\section{Dielectric absorption in a reference capacitor: limits and scaling}

A capacitor that has been charged and then shorted regains part of its voltage when the short is removed. In a precision integrator this voltage is added to the next result. The same slow polarization produces a loss tangent under a sinusoidal drive. One dimensionless number $b$ sets both effects, and three times decide how much of the voltage returns.

\subsection{Model and conventions}

The capacitor is linear and time-invariant. Its fast capacitance is $C$, and conduction through the dielectric is left out. A voltage step $V$ at time zero gives, after the initial charging pulse, the absorption current
\begin{equation}
i(t)=\frac{bCV}{t+\tau_0}.
\label{eq:step}
\end{equation}
For $t\gg\tau_0$ this is $bCV/t$, with leading relative correction $-\tau_0/t$. The onset time $\tau_0$ keeps the absorbed charge finite at short times. By superposition, the charge for any voltage history $v(t)$ is
\begin{equation}
q(t)=Cv(t)+bC\int_{-\infty}^{t}\frac{v(t')}{t-t'+\tau_0}\,dt'.
\label{eq:charge}
\end{equation}

For recovery, the capacitor starts without stored polarization. It is held at $V$ from $-T$ to $0$, shorted from $0$ to $t_1$, and left open afterwards. Thus $t$ counts from the start of the short, and $r=t-t_1$ is the open time. The recovered voltage is $U(t)$, with $U(t_1)=0$.

\subsection{What dimensional analysis fixes}

Since $CV/t$ is a current, $b$ is dimensionless. The recovered voltage can depend on $V$, $C$, $b$, $T$, $t_1$, $t$ and $\tau_0$. With volt, ampere and second as independent units, $C$ alone contains the ampere, so it cannot enter a voltage ratio:
\begin{equation}
\frac{U}{V}=\Phi\left(b,\frac{t_1}{T},\frac{t}{T},\frac{\tau_0}{T}\right),
\qquad
\tan\delta=\Psi(b,\omega\tau_0).
\end{equation}
At fixed $b$ and $\tau_0$, a larger capacitor has the same voltage error, while its charge error $CU$ grows in proportion to $C$.

\subsection{Loss tangent}

Let the drive vary as $e^{i\omega t}$, and define $\tan\delta=C''/C'$ with complex capacitance $C'-iC''$. In the limit $\tau_0\to0$ the loss part is
\begin{equation}
\frac{C''}{C}=b\int_0^\infty\frac{\sin\omega s}{s}\,ds=\frac{\pi b}{2}.
\end{equation}
The frequency cancels. The corrections follow from keeping $\tau_0$. Write $z=\omega\tau_0$ and
\begin{equation}
\frac{1}{s+\tau_0}=\int_0^\infty e^{-\lambda(s+\tau_0)}\,d\lambda .
\end{equation}
Integration over $s$ gives $1/(\lambda+i\omega)$. With $\lambda=\omega x$, the real and imaginary parts give
\begin{equation}
\tan\delta=\frac{b f(z)}{1+b g(z)},\quad
f=\int_0^\infty\frac{e^{-zx}}{1+x^2}\,dx,\quad
g=\int_0^\infty\frac{x\,e^{-zx}}{1+x^2}\,dx .
\label{eq:tan}
\end{equation}
For $z>0$, $f<\pi/2$ and $g>0$. Hence $\pi b/2$ is an upper bound on $\tan\delta$ in this model.

The first integral obeys $f''+f=1/z$ and vanishes at large $z$, and $g=-f'$. These conditions fix
\begin{eqnarray}
f&=&\mathrm{Ci}(z)\sin z+\left[\frac{\pi}{2}-\mathrm{Si}(z)\right]\cos z,\\
g&=&-\mathrm{Ci}(z)\cos z+\left[\frac{\pi}{2}-\mathrm{Si}(z)\right]\sin z .
\end{eqnarray}

\paragraph{Low frequency, $z\ll1$.} With $\mathrm{Si}(z)\simeq z$ and $\mathrm{Ci}(z)\simeq\gamma+\ln z$, where $\gamma$ is Euler's constant,
\begin{equation}
f\simeq\frac{\pi}{2}-z\left(\ln\frac1z+1-\gamma\right),\qquad
g\simeq\ln\frac1z-\gamma+\frac{\pi z}{2}.
\label{eq:small}
\end{equation}

\paragraph{High frequency, $z\gg1$.} Expanding $1/(1+x^2)$ under the integrals gives $f\simeq1/z-2/z^3$ and $g\simeq1/z^2$, so
\begin{equation}
\tan\delta\simeq\frac{b}{\omega\tau_0}\left[1-\frac{2+b}{(\omega\tau_0)^2}\right].
\end{equation}
The leading forms of $f$, namely $\pi/2$ and $1/z$, meet at $\omega_\times=2/(\pi\tau_0)$. There $f$ is 49.5 percent of $\pi/2$.

\paragraph{Small and large $b$.} At fixed $z\ll1$, equations (\ref{eq:tan}) and (\ref{eq:small}) give
\begin{equation}
\tan\delta\simeq\frac{\pi b/2}{1+b\,[\ln(1/\omega\tau_0)-\gamma]} .
\end{equation}
For small $b$ the leading relative correction is $-b[\ln(1/\omega\tau_0)-\gamma]$. For large $b$ the loss tangent tends to $(\pi/2)/[\ln(1/\omega\tau_0)-\gamma]$, which no longer contains $b$. The crossover is
\begin{equation}
b_\times=\frac{1}{\ln(1/\omega\tau_0)-\gamma}.
\label{eq:bx}
\end{equation}
The condition for $\tan\delta\simeq\pi b/2$ is therefore $\omega\tau_0\ll1$ together with $b\ll b_\times$.

\subsection{Recovered voltage}

After $t_1$ no current flows, so $q$ stays constant. Define
\begin{equation}
L(x)=\ln\left(1+\frac{T}{x}\right),\qquad
F(r)=L(t_1+\tau_0)-L(t+\tau_0).
\end{equation}
Equating $q(t)$ to $q(t_1)$ in equation (\ref{eq:charge}) gives
\begin{equation}
U(r)+b\int_0^r\frac{U(r')}{r-r'+\tau_0}\,dr'=bV F(r).
\label{eq:volterra}
\end{equation}
The integral is absorption driven by the recovered voltage itself. To first order in $b$ it drops out. With $\tau_0\to0$ the result is
\begin{equation}
U=bVG,\qquad
G=L(t_1)-L(t)=\ln\frac{t\,(t_1+T)}{t_1\,(t+T)} .
\label{eq:main}
\end{equation}
The recovered voltage has the sign of the original $V$. The loss tangent and the recovery are linked by $U\simeq(2/\pi)V G\tan\delta$ when the conditions of both approximations hold.

\paragraph{Onset time.} Expanding $F$ in $\tau_0$ gives
\begin{equation}
F\simeq G-\tau_0\left[\frac{T}{t_1(t_1+T)}-\frac{T}{t(t+T)}\right].
\end{equation}
When $t_1\ll\tau_0\ll T$, the logarithm $L(t_1+\tau_0)$ stops growing and tends to $\ln(T/\tau_0)$. The crossover is at $t_1=\tau_0$.

\paragraph{A bound for finite $b$.} Take $V>0$. Differentiating equation (\ref{eq:volterra}) gives
\begin{equation}
U'(r)=bVF'(r)-\frac{b}{\tau_0}U(r)+b\int_0^r\frac{U(r')}{(r-r'+\tau_0)^2}\,dr' .
\end{equation}
Since $F'>0$, $U$ first rises from zero. At a first return to zero the right side would be positive, yet a return from above needs $U'\le0$. So $U$ stays positive, and equation (\ref{eq:volterra}) gives $U\le bVF$. Because $F$ increases with $r$, inserting this bound in the integral gives
\begin{equation}
0\le1-\frac{U}{bVF}\le b\ln\left(1+\frac{r}{\tau_0}\right).
\label{eq:bound}
\end{equation}
The first-order result thus holds when $b\ln(1+r/\tau_0)\ll1$.

For $r\ll t_1$, $F$ is linear in $r$, and one iteration of equation (\ref{eq:volterra}) gives the leading correction itself:
\begin{equation}
\frac{U}{bVF}\simeq1-b\left[\left(1+\frac{\tau_0}{r}\right)\ln\left(1+\frac{r}{\tau_0}\right)-1\right].
\end{equation}

\paragraph{Large $b$.} A weighted mean over an observation time $\theta$ shows the opposite regime. Let $\langle U\rangle=\theta^{-1}\int_0^\infty e^{-r/\theta}U\,dr$. The convolution in equation (\ref{eq:volterra}) becomes a product with
\begin{equation}
K=\int_0^\infty\frac{e^{-s/\theta}}{s+\tau_0}\,ds
=\int_0^\infty e^{-y}\ln\left(1+\frac{y\theta}{\tau_0}\right)dy
\simeq\ln\frac{\theta}{\tau_0}-\gamma
\end{equation}
for $\theta\gg\tau_0$. When $\theta$ also far exceeds $T$ and $t_1$, $\langle F\rangle$ tends to $L(t_1+\tau_0)$, and
\begin{equation}
\langle U\rangle\simeq\frac{bV L(t_1+\tau_0)}{1+b\,[\ln(\theta/\tau_0)-\gamma]} .
\end{equation}
The denominator is that of the loss tangent with $1/\omega$ replaced by $\theta$. The crossover value of $b$ is $1/[\ln(\theta/\tau_0)-\gamma]$. Far above it the mean no longer depends on $b$.

\subsection{Regimes of the three times}

Now let $\tau_0\to0$ in the first-order result. The expansions $L\simeq T/x-T^2/(2x^2)$ for $x\gg T$ and $L\simeq\ln(T/x)+x/T$ for $x\ll T$ give the first three cases; early reading follows from expanding $G$ in $r$.

\paragraph{Brief charging, $T\ll t_1$.}
\begin{equation}
G\simeq T\left(\frac1{t_1}-\frac1t\right)-\frac{T^2}{2}\left(\frac1{t_1^2}-\frac1{t^2}\right).
\end{equation}

\paragraph{Long charging, $T\gg t$.}
\begin{equation}
G\simeq\ln\frac{t}{t_1}-\frac{t-t_1}{T}.
\end{equation}
The leading terms of these two cases meet at
\begin{equation}
T_\times=\frac{t\,t_1}{t-t_1}\ln\frac{t}{t_1}.
\label{eq:Tx}
\end{equation}
For $T\ll t_1$ the recovery grows in proportion to $T$; for $T\gg t$ it levels off.

\paragraph{Late reading after a brief short, $t_1\ll T\ll t$.}
\begin{equation}
G\simeq\ln\frac{T}{t_1}+\frac{t_1}{T}-\frac{T}{t}.
\end{equation}
The leading terms $\ln(t/t_1)$ and $\ln(T/t_1)$ meet at $t=T$. The recovery rises logarithmically with reading time for $t_1\ll t\ll T$ and levels off for $t\gg T$.

\paragraph{Early reading, $r\ll t_1$.}
\begin{equation}
G\simeq\frac{rT}{t_1(t_1+T)}\left[1-\frac r2\left(\frac1{t_1}+\frac1{t_1+T}\right)\right].
\end{equation}

The final value is $L(t_1)$. Half of it is reached when $1+T/t=\sqrt{1+T/t_1}$, which gives the open time
\begin{equation}
r_{1/2}=\sqrt{t_1(t_1+T)} .
\label{eq:half}
\end{equation}
This tends to $t_1+T/2$ for $T\ll t_1$ and to $\sqrt{t_1T}\,[1+t_1/(2T)]$ for $T\gg t_1$.

The effect of a longer short at fixed $t$ follows from
\begin{equation}
-\frac{\partial G}{\partial\ln t_1}=\frac{T}{t_1+T}.
\end{equation}
For $t_1\ll T$, each further decade of shorting removes $bV\ln10$. This logarithmic slope has halved at $t_1=T$. For $t_1\gg T$, the final value falls as $T/t_1$.

After a brief short the recovery climbs logarithmically with the open time and levels off for $r\gg T$; each tenfold longer short lowers the final value, by nearly equal steps as long as $t_1\ll T$. The curves show the first-order step result $G=U/(bV)$ with $\tau_0\to0$ against $r/T$, each at a fixed $t_1/T$ between 1 × 10⁻⁴ and 1.

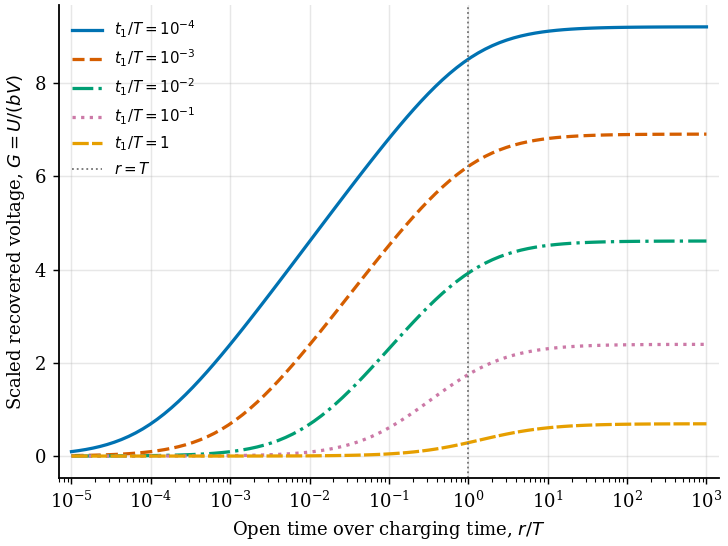

\subsection{A ramp instead of a step}

An integrator with constant input current reaches $V$ by a ramp. To first order in $b$, let the voltage rise linearly from zero at $-T$ to $V$ at time zero, before the same short. With $s=-t'$, the charge balance gives
\begin{equation}
G_{\mathrm r}=\int_0^T\left(1-\frac sT\right)\left(\frac1{t_1+s}-\frac1{t+s}\right)ds
=\left(1+\frac{t_1}{T}\right)L(t_1)-\left(1+\frac tT\right)L(t).
\label{eq:ramp}
\end{equation}
For $T\ll t_1$ this is half the step result, in proportion to the area under the voltage history. For $t_1\ll T\ll t$ it is $\ln(T/t_1)-1$. A ramp therefore lowers the logarithm by one unit in that regime. The final value is $(1+t_1/T)L(t_1)-1$.

\subsection{Numbers for an integrator}

Consider a model SiO$_2$ reference capacitor of 100 pF in the feedback path of an integrator. The amplifier is ideal, and its input current is zero during the hold. The capacitor is then isolated after reset, and the output error has magnitude $U$. The assumed absorption coefficient is $b=$ 2 × 10⁻⁵, and the assumed onset time is 10⁻⁶ s. The results below belong to this model.

The capacitor is held at 5 V for 10 s, shorted for 10 ms, and read at $t=$ 1 s. Equation (\ref{eq:main}) gives $G=$ 4.51 and $U=$ 0.451 mV. The equivalent charge error is 0.0451 pC. For the ramp of equation (\ref{eq:ramp}), the voltage is 0.428 mV.

The charging time exceeds both the reading time and the crossover of equation (\ref{eq:Tx}), $T_\times=$ 0.0465 s, so the step recovery lies on the long-charging side. One iteration of equation (\ref{eq:volterra}) lowers the voltage by 0.0269 percent. The bound of equation (\ref{eq:bound}) is 0.0276 percent.

At 1 kHz the loss tangent from equation (\ref{eq:tan}) is 3.07 × 10⁻⁵, against $\pi b/2=$ 3.14 × 10⁻⁵. Reading $b$ as $2\tan\delta/\pi$ at this frequency would underestimate it by 2.21 percent. The frequency crossover is at 101 kHz, and equation (\ref{eq:bx}) gives $b_\times=$ 0.223.

The next table varies the short while $V$ and $T$ stay fixed. The half-recovery time belongs to the step.

\begin{center}
\begin{tabular}{rrrr}
\hline
Short (ms) & $r_{1/2}$ (s) & Final, step (mV) & Final, ramp (mV)\\
\hline
1 & 0.100 & 0.921 & 0.821\\
10 & 0.316 & 0.691 & 0.592\\
100 & 1.00 & 0.462 & 0.366\\
1000 & 3.32 & 0.240 & 0.164\\
\hline
\end{tabular}
\end{center}

\subsection{Choosing the reset time}

Suppose the recovered voltage after a step must stay below $\epsilon V$ at every later time. Since $U\le bVF<bVL(t_1)$, it is sufficient that
\begin{equation}
t_1\ge\frac{T}{e^{\epsilon/b}-1}.
\label{eq:reset}
\end{equation}
For $\epsilon\ll b$ the right side is $T(b/\epsilon-1/2)$ to leading correction, so the reset time grows in inverse proportion to the tolerance. For $\epsilon\gg b$ it is $Te^{-\epsilon/b}(1+e^{-\epsilon/b})$, and a modest reduction of $b$ shortens the reset exponentially. The change of behaviour lies at $\epsilon\sim b$.

With $\epsilon=$ 10⁻⁵, the model capacitor needs a short of 15.4 s by equation (\ref{eq:reset}). This exceeds the charging time. Halving $b$ at the same tolerance reduces the required short to 5.82 s.